# x–K relations for XY₃ and XY₄: limits and scaling

## Model and dimensions

Energies are wavenumbers. Take $N$ equivalent Morse bonds ($N=3$, $C_{3v}$; $N=4$, $T_d$) with terms $\omega(n+\frac12)+x(n+\frac12)^2$, $x<0$, bound for $n+\frac12<\omega/(2|x|)$. Premises: stretches alone, coupled through harmonic ladder operators, conserving $v=\sum n_i$. Above the zero point,

$$H=(\omega+2x)v+\lambda\sum_{i\ne j}a_i^\dagger a_j+x\sum_i a_i^{\dagger2}a_i^2 .$$

The fundamentals are $\nu_3=\omega+2x-\lambda$ (degenerate) and $\nu_1=\nu_3+\Delta$, with $\Delta=N\lambda$. At fixed $N$ and $v$, $(H-v\nu_3)/\Delta$ contains one parameter, $r=x/\Delta$.

For well depth $D$ (an energy), range parameter $a$ and reduced mass $\mu$, $|x|/\omega=\hbar a/\sqrt{8D\mu}$. At fixed $D$, $a$ and $\lambda/\omega$, therefore, $r\propto\mu^{-1/2}$.

## Small $r$: the relations

Transform to normal modes $b_k$ with occupations $m_k$, where $m_0=v_1$ and the others sum to $v_3$. First order keeps the anharmonic terms conserving $v_1$. Define

$$B=\sum_k m_k(m_k-1)+4\sum_{k<l}m_km_l,$$

$$W=x_{11}v_1(v_1-1)+x_{13}v_1v_3+x_{33}v_3(v_3-1).$$

**XY₃.** Substituting $a_j=(b_0+e^{2\pi ij/3}b_++e^{-2\pi ij/3}b_-)/\sqrt3$ leaves $xB/3$. With $m_\pm=(v_3\pm\ell)/2$ this equals $W+g_{33}(\ell^2-v_3)$, where

$$x_{11}=\frac x3,\quad x_{13}=\frac{4x}3,\quad x_{33}=\frac x2,\quad g_{33}=-\frac x6 .$$

**XY₄.** Substitute $a_j=(b_0+\sum_\alpha s_{j\alpha}b_\alpha)/2$, with $\alpha$ Cartesian and $s_j$ the four sign triples of product $+1$. This leaves $\frac x4(B+\sum_{\alpha\ne\beta}b_\alpha^{\dagger2}b_\beta^2)$. Introduce

$$L^2=v_3(v_3+1)-\sum_{\alpha,\beta}b_\alpha^{\dagger2}b_\beta^2,\qquad Q=\sum_\alpha m_\alpha^2,$$

with $L$ the vibrational angular momentum. The pure $\nu_3$ part becomes $\frac x4(3v_3^2+v_3-L^2-2Q)$. Define the tensor operator $\Theta=10Q-6v_3^2-8v_3+2L^2$, equal to $0,12,-8$ on the $A_1,E,F_2$ levels of $2\nu_3$. Matching to $W+G_{33}(L^2-2v_3)+T_{33}\Theta$ gives

$$x_{11}=\frac x4,\quad x_{13}=x,\quad x_{33}=\frac{9x}{20},\quad G_{33}=-\frac{3x}{20},\quad T_{33}=-\frac x{20}.$$

## Two quanta: corrections and crossover

For $v=2$ the anharmonic term is $2x$ times the projector onto doubly excited bonds. Their symmetry combinations have weight $w$ on the first state below and $1-w$ on $2\nu_3$:

- $A_1$: $2\nu_1$, with $w=1/N$, $\delta=2\Delta$.
- $E$ (XY₃) or $F_2$ (XY₄): $\nu_1+\nu_3$, with $w=2/N$, $\delta=\Delta$.

Relative to $2\nu_3$, the diagonal elements are $\delta+2xw$ and $2x(1-w)$, and the resonance coupling is $2x\sqrt{w(1-w)}$. Hence

$$E_\pm=\frac\delta2+x\pm\sqrt{\frac{\delta^2}4+(2w-1)\delta x+x^2}.$$

Through second order, the levels for $r>0$ are as follows; for $r<0$ the two large-$|r|$ entries change places.

| Limit | First level | Second level |
|---|---|---|
| small $r$ | $\delta+2xw+4w(1-w)x^2/\delta$ | $2x(1-w)-4w(1-w)x^2/\delta$ |
| large $r$ | $2x+w\delta+w(1-w)\delta^2/(2x)$ | $(1-w)\delta-w(1-w)\delta^2/(2x)$ |

The branch points $x=\frac\delta2[1-2w\pm2i\sqrt{w(1-w)}]$ have modulus $|\delta|/2$. Convergence thus passes from the series in $r$ to that in $1/r$ at **$|r|=1$** for $A_1$ and **$|r|=1/2$** for the degenerate block.

The passage from one series to the other is shown for the second level of the $A_1$ block of XY₃ ($w=1/3$, $\delta=2\Delta$), measured from $2\nu_3$ in units of $\Delta$. Each second-order form follows the exact root on its own side and departs from it on the other; the two meet at $r=1$, where both lie slightly above it. The NH₃ model below, with $r=0.78$, falls on the small-$r$ side of this crossover.

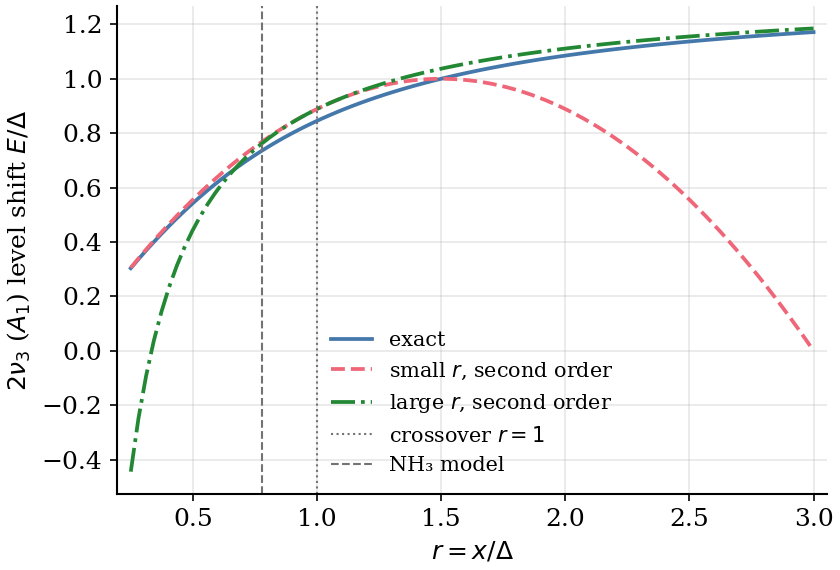

## Many quanta

For small $r$, $v\nu_1$ couples to $(v-2)\nu_1+2\nu_3$ through the Darling–Dennison element

$$K_v=\frac xN\sqrt{2(N-1)v(v-1)},$$

with mixing amplitude $K_v/(2\Delta)$.

For large $r$ and $v\ge2$, the bond state $|v,0,\dots\rangle$ mixes with $N-1$ states $|v-1,1,\dots\rangle$, each with amplitude $\lambda\sqrt v/[2x(v-1)]$. The fraction of quanta leaving the bond is $(N-1)/[2Nr(v-1)]^2$.

At large $v$ both measures depend on $vr$, so the crossover scales as $v\sim1/|r|$.

Moving all quanta to another bond takes $v$ steps. The matrix elements multiply to $\lambda^vv!$, and the intermediate gaps are $2xk(v-k)$, $k=1,\dots,v-1$. The $A_1$ level minus its degenerate partner is $N$ times the resulting hopping element; to leading order in $\lambda/x$,

$$S_v=\frac{Nv\lambda}{(v-1)!}\left(\frac{\lambda}{2x}\right)^{v-1}.$$

## A model for the N–H stretches of NH₃

Assume $\omega=3550$, $x=-70$ and $\lambda=-30$ cm⁻¹. All results are the model's, with energies in cm⁻¹:

- $\nu_1=3350$, $\nu_3=3440$.
- $x_{11}=-23.3$, $x_{13}=-93.3$, $x_{33}=-35$, $g_{33}=11.7$.

| Parent state | First order in $x$ | $2\nu_3+E_\pm$ |
|---|---|---|
| $2\nu_1$ ($A_1$) | 6653 | 6626 |
| $\nu_1+\nu_3$ ($E$) | 6697 | 6670 |
| $2\nu_3$ ($A_1$) | 6787 | 6814 |
| $2\nu_3$ ($E$) | 6833 | 6860 |

Here $r=0.78$ lies between the two crossovers: the $A_1$ block is on the normal-mode side, the $E$ block on the local-mode side.

The lowest $A_1$–$E$ pair closes up as $v$ rises from 2 to 4:

| $v$ | Leading order $S_v$ | Splitting from diagonalising $H$ |
|---|---|---|
| 2 | −38.6 | −43.8 |
| 3 | −6.20 | −9.22 |
| 4 | −0.590 | −0.899 |